Appendix: Stark shifts of a circular Rydberg state

Problem

A Rb atom in the circular state n = 50, |m| = 49, n₁ = n₂ = 0 is in a uniform static field F = 1 V/cm along +z, the quantisation axis. Treat it as hydrogenic: one spinless, nonrelativistic electron and an infinitely heavy point core of charge +Ze, Z = 1. Find, to second order in F,
(a) the polarisability α and the shift of the circular state;
(b) the permanent dipole and the shift of the state n₁ = 1, n₂ = 0, |m| = 48 of the same n.

Solution

Convention: e > 0, so the field adds +eFz to the electron's energy. Lengths are in a₀, w = E/E_h, and f = e a₀F/E_h is dimensionless.

1. Separation. With ξ = r + z, η = r − z and ψ = u₁(ξ)u₂(η)e^(imφ), the Schrödinger equation splits into

(ξu₁′)′ + [wξ/2 + Z₁ − m²/(4ξ) − fξ²/4]u₁ = 0
(ηu₂′)′ + [wη/2 + Z₂ − m²/(4η) + fη²/4]u₂ = 0

with Z₁ + Z₂ = Z. Put w = −ε²/2, x = εξ or εη, and g = f/(4ε³). Both equations become

−(xu′)′ + [x/4 + m²/(4x) ± gx²]u = λu, λᵢ = Zᵢ/ε,

with + for u₁ and − for u₂.

2. Perturbation theory in g. At g = 0, λ = q/2 with q = 2k + |m| + 1 and k = n₁ or n₂. In the orthonormal Laguerre basis, x has diagonal elements q and elements −√b_k between k − 1 and k, where b_k = k(k + |m|). Squaring this matrix gives

⟨k|x²|k⟩ = q² + b_k + b_(k+1) = (3q² + 1 − m²)/2.

The levels λ have unit spacing, so the second-order coefficient is

B = 4(q − 1)²b_k − 4(q + 1)²b_(k+1) + ½[b_k b_(k−1) − b_(k+1)b_(k+2)]
 = −(q/2)(17q² − 9m² + 19).

3. Energy. Let n = n₁ + n₂ + |m| + 1 and K = n₁ − n₂, so q₁ = n + K and q₂ = n − K after 2n₁ + |m| + 1 and 2n₂ + |m| + 1 are rewritten. Adding λ₁ and λ₂, with ν = Z/ε and t = f/Z³, gives

ν = n + (3/2)nK tν³ − (n/16)S t²ν⁶, S = 17n² + 51K² − 9m² + 19.

Iteration yields

ν = n + (3/2)n⁴K t + (n⁷/16)(108K² − S)t² + O(t³).

Inserting this in w = −Z²/(2ν²) and restoring units:

E₁ = (3/2)nK e a₀F/Z
E₂ = −(n⁴/(16Z⁴))[17n² − 3K² − 9m² + 19](e a₀F)²/E_h

4. Numbers. Here f = 1.94 × 10⁻¹⁰.

(a) K = 0 gives E₁ = 0. With |m| = n − 1 the bracket is 2(n + 1)(4n + 5), and E₂ = −αF²/2 gives

α = (n⁴/4)(n + 1)(4n + 5)e²a₀²/E_h = 2.69 × 10⁻³¹ C m²/V
E₂/h = −2.03 MHz.

For large n, α approaches n⁶e²a₀²/E_h.

(b) K = 1 gives the dipole

p_z = −∂E₁/∂F = −(3/2)n e a₀ = −6.36 × 10⁻²⁸ C m,

directed against the field. The shifts are E₁/h = 96.0 MHz and E₂/h = −2.12 MHz, in total 93.8 MHz.

The shift of the n₁ = 1 state falls increasingly below its first-order line as the field grows. The curves give the shifts to second order against F at n = 50, for this state with |m| = 48 and for the circular state with |m| = 49. The circular state has no linear term, so its curve starts flat and bends downwards.

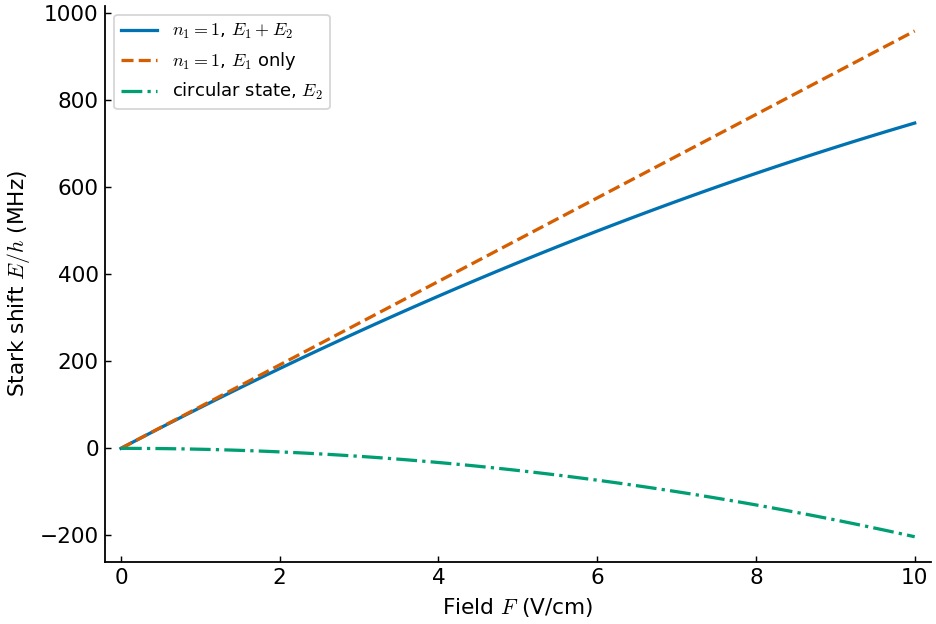

